\section*{Midgap source--drain tunnelling floor of a gapped Dirac channel}

A two-dimensional channel of length $L$ and width $W$ joins two heavily doped leads. Its carriers obey a Dirac equation with an energy gap. This guide derives the conductance with the Fermi level at midgap, and shows that no other position of the Fermi level inside the gap gives a lower one. At each prompt marked \textbf{Predict}, stop and write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Current flows along $x$, and the channel occupies $0<x<L$. In one valley the Hamiltonian is
\begin{equation}
H(\mathbf k)=\hbar v\,(\sigma_x k_x+\sigma_y k_y+k_0\sigma_z),\qquad k_x=-i\,\partial_x ,
\end{equation}
with Pauli matrices $\sigma_i$, velocity $v>0$ and $k_0\ge 0$. The bulk energies are $\pm\hbar v\sqrt{k_x^2+k_y^2+k_0^2}$, so the gap is $E_g=2\hbar v k_0$.
\item Energy $E$ is measured from midgap in the channel, and $\varepsilon=E/(\hbar v)$.
\item The leads have the same Hamiltonian plus a constant potential energy $-U$. The limit $U\to\infty$ is taken at each fixed $k_y$, before modes are summed.
\item The interfaces are sharp and straight, and transport is coherent, without disorder or interactions. Transverse boundary conditions are periodic, so $k_y=2\pi n/W$ with integer $n$ is conserved.
\item Temperature is zero and the bias is small. With $q$ the elementary charge, the Landauer formula reads
\begin{equation}
G=\frac{g_sg_v q^2}{h}\sum_{k_y}T(k_y),\qquad g_sg_v=4 .
\end{equation}
\item The valleys are not mixed, and the second is the time-reversed partner of the first: $H'(\mathbf k)=H(-\mathbf k)^*$.
\end{itemize}

The last premise gives
\begin{equation}
\sigma_z H'(\mathbf k)\,\sigma_z=\hbar v\,(\sigma_xk_x-\sigma_yk_y+k_0\sigma_z).
\end{equation}
The second valley is therefore the first with $k_y\to-k_y$. The sum over $k_y$ is symmetric, so both valleys contribute equally.

\subsection*{2. What the leads send in}

\textbf{Predict.} Deep in the lead band, which spinor does a right-moving wave carry?

With $K=(E+U)/(\hbar v)$, the upper row of the lead equation is $k_0\chi_1+(k_x-ik_y)\chi_2=K\chi_1$. Hence
\begin{equation}
\frac{\chi_2}{\chi_1}=\frac{K-k_0}{k_x-ik_y},\qquad k_x=\pm\sqrt{K^2-k_y^2-k_0^2}.
\end{equation}
For $K\to\infty$ the ratio tends to $\pm1$. The lead spinors become the eigenvectors of $\sigma_x$,
\begin{equation}
|\pm\rangle=\frac{1}{\sqrt2}\begin{pmatrix}1\\ \pm1\end{pmatrix}.
\end{equation}
The velocity operator is $\partial H/\partial(\hbar k_x)=v\sigma_x$, so $|+\rangle$ moves right and $|-\rangle$ moves left, both at speed $v$.

\subsection*{3. Crossing the channel}

Inside the channel the wave equation is
\begin{equation}
-i\sigma_x\,\partial_x\psi+(k_y\sigma_y+k_0\sigma_z)\psi=\varepsilon\psi .
\end{equation}
Multiply by $i\sigma_x$ and use $\sigma_x\sigma_y=i\sigma_z$ and $\sigma_x\sigma_z=-i\sigma_y$:
\begin{equation}
\partial_x\psi=A\psi,\qquad A=k_y\sigma_z-k_0\sigma_y+i\varepsilon\sigma_x .
\end{equation}

\textbf{Predict.} The solution is $\psi(L)=e^{AL}\psi(0)$. What makes this exponential easy to evaluate?

Different Pauli matrices anticommute, so the cross terms in $A^2$ cancel:
\begin{equation}
A^2=\kappa^2\,\mathbf 1,\qquad \kappa=\sqrt{k_y^2+k_0^2-\varepsilon^2}.
\end{equation}
For $|\varepsilon|<k_0$, $\kappa$ is real and positive for every $k_y$. Separating even and odd powers of the exponential series gives
\begin{equation}
e^{-AL}=\cosh(\kappa L)\,\mathbf 1-\frac{A}{\kappa}\sinh(\kappa L).
\end{equation}

The wave function is continuous at both interfaces. A unit incoming wave, with reflection amplitude $r$ and transmission amplitude $t$, obeys
\begin{equation}
\psi(0)=|+\rangle+r|-\rangle,\qquad \psi(L)=t|+\rangle ,
\end{equation}
where the phase of the outgoing lead wave at $x=L$ is absorbed in $t$.

\textbf{Predict.} How can $t$ be found without solving for $r$?

Propagate backwards, $e^{-AL}\,t|+\rangle=|+\rangle+r|-\rangle$, and project on $\langle+|$. The term in $r$ vanishes by orthogonality. Since $\langle+|\sigma_y|+\rangle=\langle+|\sigma_z|+\rangle=0$ and $\langle+|\sigma_x|+\rangle=1$,
\begin{equation}
\frac1t=\cosh(\kappa L)-\frac{i\varepsilon}{\kappa}\sinh(\kappa L).
\end{equation}
Incoming and transmitted waves have equal speed, so $T=|t|^2$. With $\cosh^2=1+\sinh^2$ and $\kappa^2+\varepsilon^2=k_y^2+k_0^2$,
\begin{equation}
T=\left[1+(k_y^2+k_0^2)\,\frac{\sinh^2(\kappa L)}{\kappa^2}\right]^{-1}.
\end{equation}

\subsection*{4. Why midgap is the floor}

\textbf{Predict.} Does $T$ rise or fall as the energy moves away from midgap?

The series
\begin{equation}
\frac{\sinh(\kappa L)}{\kappa}=L\sum_{m=0}^{\infty}\frac{(\kappa L)^{2m}}{(2m+1)!}
\end{equation}
has positive coefficients, so it increases with $\kappa^2$. Raising $|\varepsilon|$ within the gap lowers $\kappa^2$ and hence raises $T$ for every $k_y$. The conductance inside the gap is thus lowest at $\varepsilon=0$, where
\begin{equation}
T(k_y)=\operatorname{sech}^2\!\left(L\sqrt{k_y^2+k_0^2}\right).
\end{equation}
For zero gap this formula also holds at $\varepsilon=0$. At $k_y=0$ the matrix $A$ then vanishes and $T=1$, as the formula gives.

\subsection*{5. From modes to conductance}

Set $u=k_yL$, $a=k_0L$ and $F(u)=\operatorname{sech}^2\sqrt{u^2+a^2}$. Neighbouring modes are separated by $\delta=2\pi L/W$ in $u$. Replacing the sum by an integral gives
\begin{equation}
G=\frac{4q^2}{h}\,\frac{W}{2\pi L}\,J(a),\qquad J(a)=\int_{-\infty}^{\infty}F(u)\,du .
\end{equation}

\textbf{Predict.} What controls the error of this replacement?

$F$ falls monotonically on both sides of $u=0$, which is a grid point. Comparing rectangles with the area under $F$ gives $|\delta\sum F-J|\le\delta F(0)$. Moreover $\sqrt{u^2+a^2}\le a+|u|$ and $\cosh(a+|u|)\le e^{|u|}\cosh a$, so
\begin{equation}
J\ge F(0)\int_{-\infty}^{\infty}e^{-2|u|}\,du=F(0).
\end{equation}
The error relative to $J$ is at most $2\pi L/W$, which tends to zero for $W\gg L$, whatever the gap.

\subsection*{6. Two limits}

\textbf{Zero gap.} Here $J(0)=\int_{-\infty}^{\infty}\operatorname{sech}^2u\,du=[\tanh u]_{-\infty}^{\infty}=2$, and
\begin{equation}
G=\frac{4q^2}{\pi h}\,\frac WL .
\end{equation}

\textbf{Predict.} For $a\gg1$, will the prefactor of $e^{-2a}$ in $J$ be constant, or will it depend on $a$?

Put $u=\sqrt a\,t$, where $t$ is now a real integration variable. Then
\begin{equation}
s\equiv\sqrt{u^2+a^2}=a+\frac{t^2}{1+\sqrt{1+t^2/a}} .
\end{equation}
With $\operatorname{sech}^2s=4e^{-2s}/(1+e^{-2s})^2$,
\begin{equation}
J=4\sqrt a\,e^{-2a}\int_{-\infty}^{\infty}\frac{dt}{(1+e^{-2s})^2}\exp\!\left[-\frac{2t^2}{1+\sqrt{1+t^2/a}}\right].
\end{equation}
As $a\to\infty$ the integrand tends to $e^{-t^2}$ at each $t$. For $a\ge1$ it is bounded by the integrable function $\exp[-2(\sqrt{1+t^2}-1)]$. Dominated convergence therefore allows the limit under the integral, which becomes $\sqrt\pi$:
\begin{equation}
J\simeq4\sqrt{\pi a}\,e^{-2a}.
\end{equation}
The prefactor grows as $\sqrt a$, because the range of $k_y$ that contributes has a width of order $\sqrt{k_0/L}$. Substitution in $G$ gives
\begin{equation}
G\simeq\frac{8q^2W}{h}\sqrt{\frac{k_0}{\pi L}}\;e^{-2k_0L},\qquad k_0L\gg1 .
\end{equation}

\subsection*{7. Numerical illustration}

Take a model gapped-graphene channel with a gap of 0.1 eV, length 30 nm and width 1000 nm. Its velocity is an assumed parameter, 10⁶ m/s, so the results belong to this model.

The gap gives $k_0=E_g/(2\hbar v)$, which is 0.0760 nm$^{-1}$, and $k_0L$ is 2.28.

\textbf{Predict.} Is this large enough to trust the exponential formula without a check?

Evaluate both expressions. Numerical integration gives $J$ = 0.119 and a floor conductance of 9.80 × 10⁻⁵ A/V. A direct sum over the quantized $k_y$ gives 9.80 × 10⁻⁵ A/V. The large-$k_0L$ formula gives 9.23 × 10⁻⁵ A/V, which is 5.9 percent below the integral.

With zero gap and the same dimensions, the model conducts 0.00164 A/V. Opening the gap lowers the midgap conductance by a factor of 16.8, and the remainder is the source--drain tunnelling floor of this channel.

The gap $E_g$ is varied in the figure, which shows the midgap conductance from the integral and from the large-$k_0L$ formula, with the length fixed at 30 nm, the width at 1000 nm and the velocity at 10⁶ m/s. The integral starts at the zero-gap value and falls by orders of magnitude as the gap opens. The large-$k_0L$ formula follows it closely at large gaps, but wrongly turns down as the gap closes.

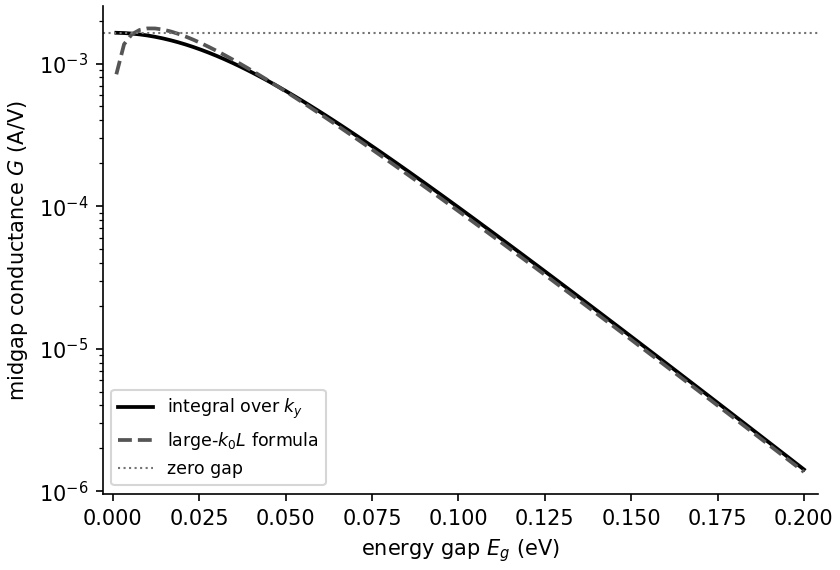

